# CPT as strong reflection of the Dirac equation

## Conventions and statement

Set $\hbar=c=1$, take the metric $\eta_{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$ and write $x=(t,\mathbf r)$. The Dirac matrices obey $\{\gamma^\mu,\gamma^\nu\}=2\eta^{\mu\nu}$. Define $\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3$, $\sigma^{\mu\nu}=\tfrac i2[\gamma^\mu,\gamma^\nu]$ and $\bar\psi=\psi^\dagger\gamma^0$. In the Dirac representation

$$\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad \gamma^k=\begin{pmatrix}0&\sigma_k\\-\sigma_k&0\end{pmatrix},\quad \gamma_5=\begin{pmatrix}0&1\\1&0\end{pmatrix},\tag{1}$$

so $\gamma^2$ is imaginary and the others are real. The matrix $\gamma_5$ is hermitian, squares to one and anticommutes with each $\gamma^\mu$.

Consider the wave equation

$$(i\gamma^\mu\partial_\mu-m-\mathcal V)\psi=0,\qquad \mathcal V=s+i\gamma_5w+\gamma^\mu v_\mu+\gamma^\mu\gamma_5b_\mu+\tfrac12\sigma^{\mu\nu}f_{\mu\nu},\tag{2}$$

with real background fields $s,w,v_\mu,b_\mu,f_{\mu\nu}$, denoted collectively by $\phi$. The sixteen matrices $\Gamma=1,\ i\gamma_5,\ \gamma^\mu,\ \gamma^\mu\gamma_5,\ \sigma^{\mu\nu}$ form a basis, and each $\gamma^0\Gamma$ is hermitian. A charge $q$ in an electromagnetic potential has $v_\mu=qA_\mu$, and a term $f_{\mu\nu}\propto F_{\mu\nu}$ describes an anomalous magnetic moment.

Lorentz covariance means covariance under proper orthochronous transformations. The rank $n$ of a tensor or pseudotensor is the number of its Lorentz indices. A local coupling is a polynomial in spinor bilinears, hermitian tensor fields and finitely many of their derivatives, all at one point.

The symbol $\psi$ has two uses. As a wave function it has complex numbers for components. As a quantised field it obeys the equal-time relations $\{\psi_a(\mathbf r),\psi_b^\dagger(\mathbf r')\}=\delta_{ab}\delta(\mathbf r-\mathbf r')$ and $\{\psi_a,\psi_b\}=0$. Products of quantised fields are normal ordered with respect to the free vacuum, and exchanging two spinor factors between the colons costs a sign.

The result has three parts.

**Wave functions.** If $\psi$ solves (2) in the background $\phi$, then $\psi^\Theta$ solves it, with the same $m$ and $q$, in the background $\phi^\Theta$, where

$$\psi^\Theta(x)=e^{i\delta}\gamma_5\psi(-x),\qquad \phi^\Theta(x)=(-1)^n\phi(-x),\tag{3}$$

and $\delta$ is a constant phase.

**Bilinears.** There is an antiunitary operator $\Theta$ under which a hermitian bilinear $O$ of rank $n$, made from quantised fields, obeys

$$\Theta\,O(x)\,\Theta^{-1}=(-1)^nO(-x).\tag{4}$$

The same bilinear made from wave functions acquires the factor $-(-1)^n$ under (3).

**Couplings and levels.** Every local hermitian Lorentz-scalar coupling gives an invariant action. In a static background with axial symmetry, a particle level $E$ with angular momentum $J_z=M$ has an antiparticle partner $\bar E$ with

$$\bar E(-M;\phi^\Theta)=E(M;\phi).\tag{5}$$

## First derivation: the product of three discrete maps

### Parity, time reversal and charge conjugation

Define three maps of wave functions:

$$\begin{aligned}\psi^P(x)&=U_P\,\psi(t,-\mathbf r),&U_P&=\gamma^0,\\ \psi^T(x)&=U_T\,\psi^*(-t,\mathbf r),&U_T&=\gamma^1\gamma^3,\\ \psi^C(x)&=U_C\,\psi^*(t,\mathbf r),&U_C&=i\gamma^2.\end{aligned}\tag{6}$$

The three matrices are real and unitary. Each map $X$ acts on the matrices in the wave equation, as $P(\Gamma)=U_P\Gamma U_P^{-1}$ for parity and as $X(\Gamma)=U_X\Gamma^*U_X^{-1}$ for $X=T,C$. These actions respect matrix products, and the last two reverse the sign of $i$. With $\zeta_0=1$, $\zeta_k=-1$ and no sum over $\mu$, the representation (1) gives

$$P(\gamma^\mu)=T(\gamma^\mu)=\zeta_\mu\gamma^\mu,\qquad C(\gamma^\mu)=-\gamma^\mu.\tag{7}$$

To find the equation for $\psi^X$, conjugate (2) if the map requires it, multiply by $U_X$ and change the argument. The term $i\gamma^\mu\partial_\mu$ collects one sign each from $i$, from the matrix and from the derivative. These are $(+1)(\zeta_\mu)(\zeta_\mu)$ for $P$, $(-1)(\zeta_\mu)(-\zeta_\mu)$ for $T$ and $(-1)(-1)(+1)$ for $C$. Each product is $+1$, and the real mass is unchanged.

Each coupling matrix goes into a multiple of itself, $X(\Gamma)=\xi_X\Gamma$. Hence $\psi^X$ solves (2) when the field multiplying $\Gamma$ is replaced by $\xi_X$ times its value at the transformed point. The signs follow from (7) on writing $i\gamma_5=-\gamma^0\gamma^1\gamma^2\gamma^3$, $\gamma^\mu\gamma_5=i\gamma^\mu\gamma^0\gamma^1\gamma^2\gamma^3$ and, for $\mu\ne\nu$, $\sigma^{\mu\nu}=i\gamma^\mu\gamma^\nu$.

| $\Gamma$ | $n$ | $\xi_P$ | $\xi_T$ | $\xi_C$ | product |
|---|---|---|---|---|---|
| $1$ | 0 | $+1$ | $+1$ | $+1$ | $+1$ |
| $i\gamma_5$ | 0 | $-1$ | $-1$ | $+1$ | $+1$ |
| $\gamma^\mu$ | 1 | $\zeta_\mu$ | $\zeta_\mu$ | $-1$ | $-1$ |
| $\gamma^\mu\gamma_5$ | 1 | $-\zeta_\mu$ | $\zeta_\mu$ | $+1$ | $-1$ |
| $\sigma^{\mu\nu}$ | 2 | $\zeta_\mu\zeta_\nu$ | $-\zeta_\mu\zeta_\nu$ | $-1$ | $+1$ |

The last column is $(-1)^n$, which is the law for the backgrounds in (3). Applying $T$, then $P$, then $C$ to the wave function gives

$$U_C\left[U_PU_T\,\psi^*(-x)\right]^*=i\gamma^2\gamma^0\gamma^1\gamma^3\,\psi(-x)=\gamma_5\psi(-x).\tag{8}$$

The two complex conjugations cancel, so the product is linear. Constant phases inserted in (6) combine into $e^{i\delta}$. This proves (3), and from here on $\delta=0$.

### Bilinears

For the quantised field define unitary operators $\mathcal P,\mathcal C$ and an antiunitary operator $\mathcal T$ by

$$\mathcal P\psi(x)\mathcal P^{-1}=U_P\psi(t,-\mathbf r),\quad \mathcal T\psi(x)\mathcal T^{-1}=U_T\psi(-t,\mathbf r),\quad \mathcal C\psi_a\mathcal C^{-1}=(U_C)_{ab}\psi_b^\dagger.$$

Each substitution preserves the free equation and the anticommutators, and sends annihilation operators into annihilation operators. It therefore defines an operator on the free Fock space that leaves the vacuum fixed and respects normal ordering.

Write $O_\Gamma={:}\psi^\dagger K\psi{:}$ with the hermitian matrix $K=\gamma^0\Gamma$. Parity replaces $K$ by $P(K)$. The operator $\mathcal T$ conjugates numerical coefficients and replaces $K$ by $U_T^\dagger K^*U_T$, which equals $T(K)$ because $U_T^\dagger=-U_T$. Since $P(\gamma^0)=T(\gamma^0)=\gamma^0$, the bilinear acquires the signs $\xi_P$ and $\xi_T$ of the table.

For charge conjugation, use that $U_C$ is symmetric and its own inverse, and that the transpose of $K$ is $K^*$:

$$\mathcal CO_\Gamma\mathcal C^{-1}=(U_CKU_C)_{ab}\,{:}\psi_a\psi_b^\dagger{:}=-{:}\psi^\dagger C(K)\psi{:}=\xi_CO_\Gamma.\tag{9}$$

Two minus signs cancel in the last step, one from the exchange of the fields and one from $C(\gamma^0)=-\gamma^0$. Thus $\Theta=\mathcal{TPC}$ multiplies $O_\Gamma$ by the last column of the table. For wave functions the exchange costs no sign, so $C$ gives $-\xi_C$ and the product gives $-(-1)^n$. In particular the probability density $\psi^\dagger\psi$ of a wave function stays positive, while the charge density $q\,{:}\psi^\dagger\psi{:}$ of the field changes sign.

Hermitian bilinears with derivatives are real combinations of those obtained by two operations: differentiating the whole bilinear with $\partial_\mu$, and inserting $i(\overrightarrow\partial_\mu-\overleftarrow\partial_\mu)$ between the fields. Under $P,T,C$ the first acquires $\zeta_\mu,-\zeta_\mu,+1$. The second acquires $\zeta_\mu,\zeta_\mu,-1$, because $\mathcal T$ reverses $i$ and $\mathcal C$ exchanges the two fields. Either product is $-1$, so each further index supplies one further sign. This proves (4).

### Scalar couplings

Let quantised hermitian tensor fields transform by the same law as the backgrounds in (3). By the fundamental theorem on invariants of the Lorentz group, a polynomial scalar is a sum of products whose indices are all contracted with $\eta_{\mu\nu}$ or with the Levi-Civita tensor. Each contraction removes two or four indices, so the ranks in any product add to an even number.

In a hermitian scalar $\mathcal L$ built from hermitian factors the coefficients are real, and the antiunitary $\Theta$ leaves them unchanged. Therefore

$$\Theta\,\mathcal L(x)\,\Theta^{-1}=\mathcal L(-x),\tag{10}$$

and the integral of $\mathcal L$ over space-time is invariant.

### Levels

Let $\psi=u(\mathbf r)e^{-iEt}$, with $E>0$, solve (2) in a static background. Its image $\psi^\Theta$ has the time dependence $e^{+iEt}$. In this route the antiparticle wave function is defined as the charge conjugate of such a negative-frequency solution. Applying $C$ twice gives the identity, so the antiparticle wave function is

$$(\psi^\Theta)^C=U_PU_T\,u^*(-\mathbf r)\,e^{-iEt}.$$

It has energy $E$. It obeys (2) in the background $\phi^\Theta$ with the signs $\xi_C$ attached to the couplings, which turns $q$ into $-q$ and reverses the anomalous moment. In $J_z=-i\partial_\varphi+\tfrac12\sigma^{12}$, with $\varphi$ the azimuth, both terms are even under $P$ and odd under $T$. The antiparticle therefore has $J_z=-M$, which proves (5).

## Second derivation: a complex Lorentz transformation

### Reaching total inversion

The inversion $x\to-x$ reverses the direction of time, so it is not an orthochronous transformation. It can be reached from the identity through complex rapidity. Let $\Lambda(\chi,\theta)$ combine a boost along $z$ with a rotation about $z$:

$$\begin{aligned}x'^0&=x^0\cosh\chi+x^3\sinh\chi,&x'^1&=x^1\cos\theta-x^2\sin\theta,\\ x'^3&=x^0\sinh\chi+x^3\cosh\chi,&x'^2&=x^1\sin\theta+x^2\cos\theta.\end{aligned}$$

Since $(\gamma^0\gamma^3)^2=1$ and $(\gamma^1\gamma^2)^2=-1$, the associated spinor matrix is

$$S=e^{\chi\gamma^0\gamma^3/2}e^{\theta\gamma^1\gamma^2/2}=\left(\cosh\tfrac\chi2+\gamma^0\gamma^3\sinh\tfrac\chi2\right)\left(\cos\tfrac\theta2+\gamma^1\gamma^2\sin\tfrac\theta2\right).$$

The anticommutation rules give $S^{-1}\gamma^0S=\gamma^0\cosh\chi+\gamma^3\sinh\chi$ and $S^{-1}\gamma^1S=\gamma^1\cos\theta-\gamma^2\sin\theta$. Together with the other two components these read $S^{-1}\gamma^\mu S=\Lambda^\mu{}_\nu\gamma^\nu$.

Every entry of $\Lambda$, $S$ and their inverses is an entire function of $\chi$. At $\chi=i\pi$ the boost reverses $x^0$ and $x^3$, and at $\theta=\pi$ the rotation reverses $x^1$ and $x^2$. At this point

$$\Lambda=-1,\qquad S=(i\gamma^0\gamma^3)(\gamma^1\gamma^2)=\gamma_5.\tag{11}$$

### The wave equation

Write a local wave equation as $D(p,\phi)\psi=0$. Here $D$ is a matrix polynomial in $p_\mu=i\partial_\mu$ and in the tensor fields, with the operators $p_\mu$ standing to the right. A derivative of a field counts as a further field whose rank is higher by one. Equation (2) is the case $D=\gamma^\mu p_\mu-m-\mathcal V$.

Lorentz covariance is an algebraic identity in which $p$ and the field values are independent variables:

$$S\,D(p,\phi)\,S^{-1}=D(\Lambda p,\Lambda\phi).\tag{12}$$

In $\Lambda\phi$ one Lorentz matrix acts on each index. Fix $\theta=\pi$. Both sides of (12) are entire in $\chi$ and agree on the real axis, so by the identity theorem they agree for all complex $\chi$. At the point (11) a tensor of rank $n$ is multiplied by $(-1)^n$, and

$$\gamma_5\,D(p,\phi)\,\gamma_5=D\big(-p,(-1)^n\phi\big).\tag{13}$$

Now put $y=-x$, so that $p_x=-p_y$. Acting on the function $\gamma_5\psi(-x)$, equation (13) gives

$$D\big(p_x,\phi^\Theta(x)\big)\,\gamma_5\psi(-x)=\gamma_5\,D\big(p_y,\phi(y)\big)\,\psi(y)=0.$$

The equation is linear, so a constant phase may be attached to the solution. This proves (3).

### Bilinears and the order of factors

A general local bilinear has the form $\bar\psi\,\Gamma(p',p)\,\psi$, where the polynomial kernel carries $n$ indices and the derivatives $p'$ and $p$ act on $\bar\psi$ and $\psi$. It is a tensor when $S^{-1}\Gamma(\Lambda p',\Lambda p)S$ equals $\Gamma(p',p)$ with one $\Lambda$ acting on each index. This identity is again entire in $\chi$, and at the point (11) it becomes

$$\gamma_5\,\Gamma(-p',-p)\,\gamma_5=(-1)^n\,\Gamma(p',p).\tag{14}$$

The relation $\gamma^0S^\dagger\gamma^0=S^{-1}$, which governs $\bar\psi$ for real transformations, contains $\chi^*$ and is not covered by the identity theorem. The adjoint must be computed directly:

$$\overline{\psi^\Theta}(x)=\psi^\dagger(-x)\gamma_5\gamma^0=-\bar\psi(-x)\gamma_5.\tag{15}$$

By (14) and (15), a bilinear of wave functions acquires $-(-1)^n$.

For quantised fields define the *strong reflection* $\mathcal R$. It is linear, it makes the substitutions

$$\psi(x)\to\gamma_5\psi(-x),\qquad\psi^\dagger(x)\to\psi^\dagger(-x)\gamma_5,\qquad\phi(x)\to(-1)^n\phi(-x),$$

and it reverses the order of every product, $\mathcal R(O_1O_2)=\mathcal R(O_2)\mathcal R(O_1)$. The spinor anticommutators are preserved because $\gamma_5$ is unitary. In the canonical commutator of a tensor field with its time derivative, the reversed order compensates the sign of the derivative.

The substitution reverses frequencies and so exchanges creation and annihilation operators. Combined with the reversal of order, it takes a normal product into a normal product. In a bilinear, restoring $\bar\psi$ to the left of $\psi$ costs one minus sign, which cancels that of (15). Hence

$$\mathcal R\big(O(x)\big)=(-1)^nO(-x).\tag{16}$$

The map $O\to\mathcal R(O^\dagger)$ is antilinear and preserves the order of products. It also preserves the canonical relations and sends annihilation operators into annihilation operators. It is therefore implemented on Fock space by an antiunitary operator, $\Theta O\Theta^{-1}=\mathcal R(O^\dagger)$. For hermitian $O$, equation (16) becomes (4).

### Scalar couplings and levels

A local scalar $\mathcal L$ is a polynomial in tensors that is unchanged when a real $\Lambda$ acts on all of them. By continuation to (11), it is unchanged when each tensor is multiplied by its own $(-1)^n$. Bilinears and tensor fields commute inside a normal product, so (16) gives $\mathcal R(\mathcal L(x))=\mathcal L(-x)$. For hermitian $\mathcal L$ this is (10).

For a static background, (2) has the Hamiltonian $H[\phi]=\gamma^0(-i\gamma^k\partial_k+m+\mathcal V)$. Define the unitary operator $W$ by $(Wu)(\mathbf r)=\gamma_5u(-\mathbf r)$. Equation (13) and $\gamma_5\gamma^0=-\gamma^0\gamma_5$ give

$$W\,H[\phi]\,W^{-1}=-H[\phi^\Theta].\tag{17}$$

The operator $W$ commutes with $J_z$. A mode of energy $E>0$ and projection $M$ in the background $\phi$ thus corresponds to a mode of energy $-E$ and projection $M$ in the background $\phi^\Theta$.

Take zero not to be an eigenvalue, and define the vacuum in the background by filling the negative-energy modes. Emptying the image mode changes the energy by $+E$, the charge by $-q$ and the angular momentum by $-M$. This state is the antiparticle, and (5) follows.

## Masses, moments and the 1s–2s line

### Consequences of the symmetry

With no background, (5) applied to a state at rest says that particle and antiparticle have the same mass.

A uniform magnetic field $B$ along $z$ has the potential $\mathbf A=\tfrac12\mathbf B\times\mathbf r$. Since $-\mathbf A(-\mathbf r)=\mathbf A(\mathbf r)$, the reflection leaves it unchanged, while it reverses the sign of a central electrostatic potential. Take $q=-e$ with $e>0$, put $\mu_B=e/2m$, and define $g$ by the first-order shift of a particle level. Equation (5) then gives

$$E(M)=E_0+g\mu_BBM,\qquad \bar E(M)=E_0-g\mu_BBM.\tag{18}$$

The zero-field levels and $|g|$ are equal, and the magnetic moments are opposite relative to the angular momentum.

To treat the nucleus dynamically, let the electron and the proton each be a Dirac field, with local hermitian scalar couplings. Suppose that the interacting theory is defined so that (4) continues to hold and its vacuum is invariant. The energy–momentum tensor has rank two, so its space integrals at $t=0$, the energy and the momentum, commute with $\Theta$. The angular momentum contains an extra factor of $\mathbf r$ and is odd. The electron and proton numbers are integrals of rank-one currents and are odd as well. Thus $\Theta$ takes a hydrogen state at rest into an antihydrogen state at rest with the same energy and opposite $J_z$, and the two 1s–2s intervals are equal.

### A Dirac–Coulomb model

For explicit values, assume a fixed point nucleus and minimal coupling. Then $v_0=-\alpha/r$, with $\alpha$ the fine-structure constant. The reflected background $v_0^\Theta=+\alpha/r$ is that of an antiproton.

Write $u=r^{-1}(G\,\Omega_{\kappa M},\ iF\,\Omega_{-\kappa M})$, where the spinor harmonics obey $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa M}=-\Omega_{-\kappa M}$, the $s$ states have $\kappa=-1$, and $\int_0^\infty(G^2+F^2)\,dr=1$. The radial equations are

$$G'=-\frac\kappa rG+(E+m-v_0)F,\qquad F'=\frac\kappa rF-(E-m-v_0)G.\tag{19}$$

The operator $W$ exchanges the upper and lower components, whose harmonics have opposite parity. Up to a constant phase it makes the replacement

$$(G,F,\kappa,E,v_0)\to(F,G,-\kappa,-E,-v_0).$$

This turns each equation in (19) into the other, which exhibits (17) for the Coulomb problem. The two lowest Dirac–Coulomb eigenvalues with $\kappa=-1$ are

$$E_{1s}=m\lambda,\qquad E_{2s}=m\sqrt{\frac{1+\lambda}2},\qquad\lambda=\sqrt{1-\alpha^2},\tag{20}$$

and by (5) these are also the positron levels in antihydrogen.

The reflection (17) sends each level (20) to a mode of energy $-E$ in the antiproton background, and the figure shows both sets in units of $m$, with $\alpha$ treated as a variable. As the coupling grows, the electron levels descend from $+m$ and their images rise from $-m$ by the same amounts. Emptying an image mode gives a positron of energy $+E$, so the two 1s–2s intervals are equal at every coupling shown, including the physical value $\alpha=$ 0.00730.

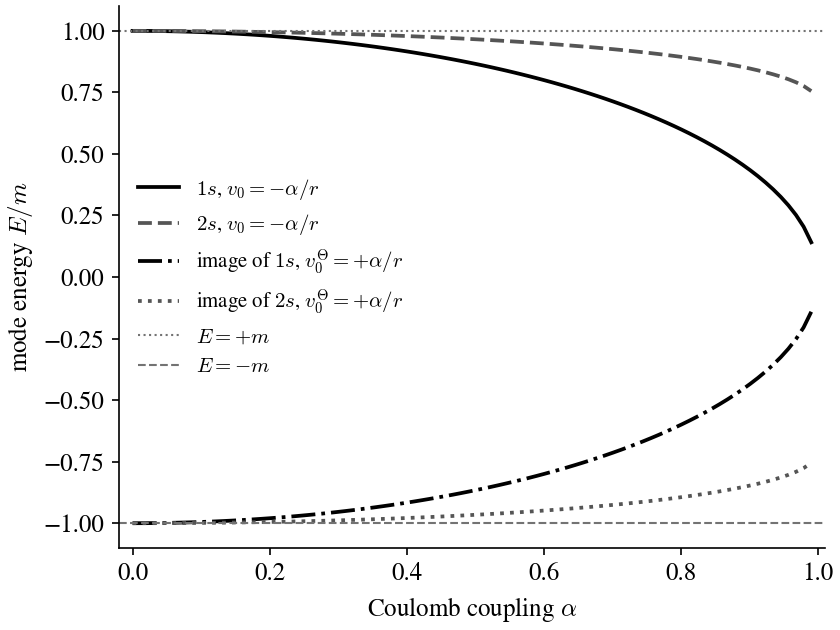

The magnetic perturbation $e\gamma^0\boldsymbol\gamma\cdot\mathbf A$ conserves parity and $J_z$, so it does not mix $2s$ with the degenerate $2p_{1/2}$ level. In an $s$ state the density of $\gamma^0\boldsymbol\gamma\cdot\mathbf A$ is $(GF/2\pi r^2)\,\langle\boldsymbol\sigma\rangle\cdot(\mathbf A\times\hat{\mathbf r})$, where $\langle\boldsymbol\sigma\rangle=2M\hat{\mathbf z}$. The angular average of $\mathbf A\times\hat{\mathbf r}$ is $-r\mathbf B/3$, so the first-order shift is

$$\delta E=-\tfrac43\,eBM\int_0^\infty rGF\,dr.$$

For $\kappa=-1$, equations (19) give $GG'+FF'=(G^2-F^2)/r+2mGF$. Multiplying by $r$ and integrating by parts yields

$$-\tfrac12=\int_0^\infty(G^2-F^2)\,dr+2m\int_0^\infty rGF\,dr.$$

The first integral is $\langle\gamma^0\rangle$. By the Hellmann–Feynman theorem it equals $\partial E/\partial m$, which is $E/m$ by (20). Therefore

$$g=\frac23\left(1+\frac{2E}m\right).\tag{21}$$

Restore $\hbar$ and $c$, and consider the component of the line in which $M=\pm\tfrac12$ is the same in both states. To first order in $B$ its frequencies in hydrogen and antihydrogen are

$$\nu(M)=\nu_0+\frac{(g_{2s}-g_{1s})\mu_BBM}{h},\qquad\bar\nu(M)=\nu(-M),\tag{22}$$

with $\nu_0=(E_{2s}-E_{1s})/h$. With $m$ the electron mass and a field of 0.01 T, the model gives the following values.

| Quantity | Hydrogen | Antihydrogen |
|---|---|---|
| $1s$ binding energy (eV) | 13.6059 | 13.6059 |
| $2s$ binding energy (eV) | 3.40148 | 3.40148 |
| $\nu_0$ (Hz) | 2.46741 × 10¹⁵ | 2.46741 × 10¹⁵ |
| coefficient of $\mu_BBM$, $1s$ | 1.9999645 | -1.9999645 |
| coefficient of $\mu_BBM$, $2s$ | 1.9999911 | -1.9999911 |
| linear line shift, $M=+\tfrac12$ (kHz) | 1.86 | −1.86 |
| linear line shift, $M=-\tfrac12$ (kHz) | −1.86 | 1.86 |

The two atoms have the same pair of frequencies, with the labels $M$ interchanged. Components with equal $M$ differ by 3.73 kHz in this field, and components with opposite $M$ coincide.

## What each route assumes

**Both routes** assume flat space-time, local couplings, and a common transformation law for backgrounds and quantised tensor fields of the same rank. Equation (3) concerns a classical wave equation and uses no statistics. Equation (4) uses anticommuting spinor fields, which enter at (9) in the first route and at (16) in the second. Equation (5) compares a background with its full reflection: for the 1s–2s line, the nucleus is replaced by its antiparticle and the uniform magnetic field is kept.

**The first route** assumes a four-component field on which $P$, $T$ and $C$ can each be defined, and it uses the reality properties of the representation (1). It treats bilinears of one species at a time and identifies antiparticles by charge conjugation. Lorentz invariance enters through the counting of contracted indices, and hermiticity through the reality of the coefficients. The couplings need not respect the three maps separately. By the table of signs, the contraction of a vector current with an axial current is odd under $P$, odd under $C$ and even under $T$, and it satisfies (10).

**The second route** assumes Lorentz covariance from the start, together with polynomial dependence on derivatives and on tensors of finite rank. These premises make (12) an identity between entire functions. The continuation acts on matrices, so the wave function is evaluated at real points and need not be analytic. No separate $P$, $T$ or $C$ is defined, and the two spinors in a bilinear may belong to different species. Hermiticity enters in passing from $\mathcal R$ to $\Theta$, and antiparticles are identified as emptied negative-energy modes.

The equality of the 1s–2s intervals for a dynamical nucleus rests, in either route, on the further premise that the interacting theory retains (4) and an invariant vacuum. The tabulated values rest on the fixed point nucleus, minimal coupling and first order in $B$.